Gas slip and the vapour pressure under a sintering die

**Main line.** pc² − p0² = A, with A = gμRTa²/(2κ)

*Comment 1: what the symbols presume.* A porous silver layer lies between a circular die of radius a and a substrate. Both faces are sealed, and the rim is open at absolute pressure p0. The organic shells release g moles of vapour per unit bond volume and time, uniformly and steadily. One ideal vapour of viscosity μ and molar mass M fills the pores at uniform temperature T. The permeability κ is uniform, and pc is the absolute pressure at the centre.

**Main line.** N = gr/2

*Comment 2: where the thickness goes.* N is the outward molar flux per unit bond area. In a bond of thickness h, the vapour released inside radius r is gπr²h per unit time. It leaves through the area 2πrh, so h cancels.

**Main line.** −p dp/dr = gμRTr/(2κ)

*Comment 3: why squares of pressure appear.* Darcy's law gives the superficial velocity u = −(κ/μ) dp/dr. The ideal gas has p/(RT) moles per unit volume, so N = pu/(RT). Equating this to gr/2 gives the line above, and integration from the centre to the rim gives pc² − p0² = A. Call this centre pressure pD = √(p0² + A).

*Comment 4: the assumption under examination.* Darcy's law entered with a κ that does not depend on pressure. Viscous flow in a pore gives such a κ if the gas is at rest at the pore wall. Now let it slip.

**Main line.** κ is replaced by κ(1 + b/p)

*Comment 5: where the factor comes from.* Take a straight tube of radius s with slow, locally fully developed flow. Let G be the size of the pressure gradient along it, and w(y) the axial velocity at distance y from the axis. The force balance is −μ dw/dy = Gy/2. The slip condition is w(s) = −ℓ dw/dy at y = s, where ℓ is the slip length. Hence

w = G(s² − y² + 2ℓs)/(4μ),

and the mean over the cross-section is

(Gs²/8μ)(1 + 4ℓ/s).

Maxwell's first-order condition for diffuse reflection is used in the form ℓ = λ, with the mean free path defined by λ = (μ/p)√(πRT/(2M)). The factor is then 1 + b/p, where

b = (4μ/s)√(πRT/(2M)).

At fixed temperature b is a constant pressure.

*Comment 6: how s is tied to κ.* Model the pores as three equal, mutually perpendicular families of tubes that share the local pressure, and leave out the volume of their crossings. At total porosity φ, one third of the pore space carries flow along each axis. Without slip, κ = (φ/3)(s²/8), so s = √(24κ/φ).

**Main line.** pc² − p0² + 2b(pc − p0) = A

*Comment 7: the integration with slip.* The flux gr/2 is unchanged, because it follows from the mole balance alone. The pressure equation becomes −(p + b) dp/dr = gμRTr/(2κ). Integrating from centre to rim and doubling gives the line above. Its positive root is

pc = −b + √((p0 + b)² + A).

The thickness is still absent, since b contains the pore radius and not h.

**Main line.** pc ≈ pD − b(pD − p0)/pD

*Comment 8: the first correction.* This is the root expanded to first order in b at fixed A. Slip lowers the overpressure pD − p0 by the fraction b/pD. By the definition of b, this fraction equals 4λ/s, with λ taken at pressure pD.

**Main line.** The size for a coarse flake paste

*Comment 9: the model layer.* The conditions are T = 500 K, p0 = 100 kPa and a = 5 mm. The paste is represented by an assumed permeability of 10⁻¹³ m² and an assumed porosity of 0.4. The vapour has an assumed viscosity of 10⁻⁵ Pa s and an assumed molar mass of 0.1 kg/mol. The assumed release rate is 50 mol/(m³ s).

| Quantity | Model value |
|---|---|
| Tube radius s | 2.45 µm |
| Slip pressure b | 4.17 kPa |
| Overpressure without slip, pD − p0 | 1290 Pa |
| First-order change in pc | −53.2 Pa |
| First-order fraction b/pD | 4.12 % |
| Fraction from the full root | 3.96 % |

*Comment 10: what high permeability does.* Since A is positive, pD exceeds p0, and the fraction b/pD stays below b/p0. At fixed porosity s grows as √κ, so b falls as 1/√κ. Making κ four times larger halves the bound b/p0. A coarser pore space therefore lowers the ceiling on the slip correction.

How closely does the slip correction follow its ceiling as the permeability changes? The plot shows the bound b/p0, the first-order fraction b/pD and the fraction from the full root against κ, with the porosity fixed at 0.4, T at 500 K, p0 at 100 kPa, a at 5 mm, and the release rate and vapour properties as in the model layer. All three fall as κ grows and draw together, while at low κ the correction stays well below the bound and the full root gives less than first order.

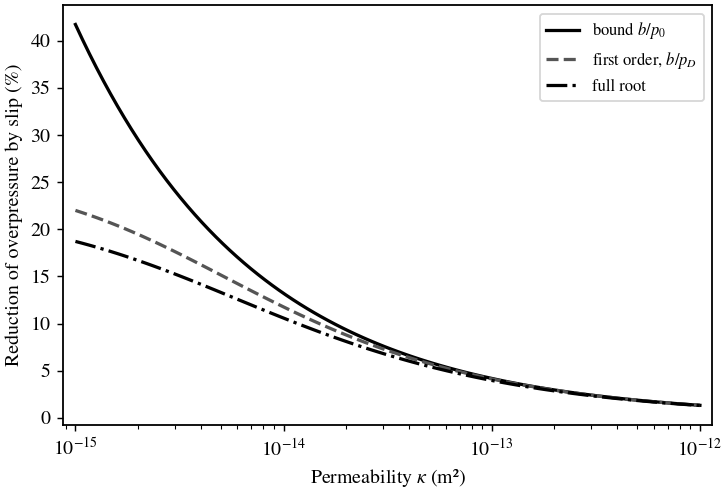

*Comment 11: the sign.* The slip equation can be written (pc − p0)(pc + p0 + 2b) = A. For positive b, its root lies below pD. Within these premises, the formula without slip overstates the pressure under the die.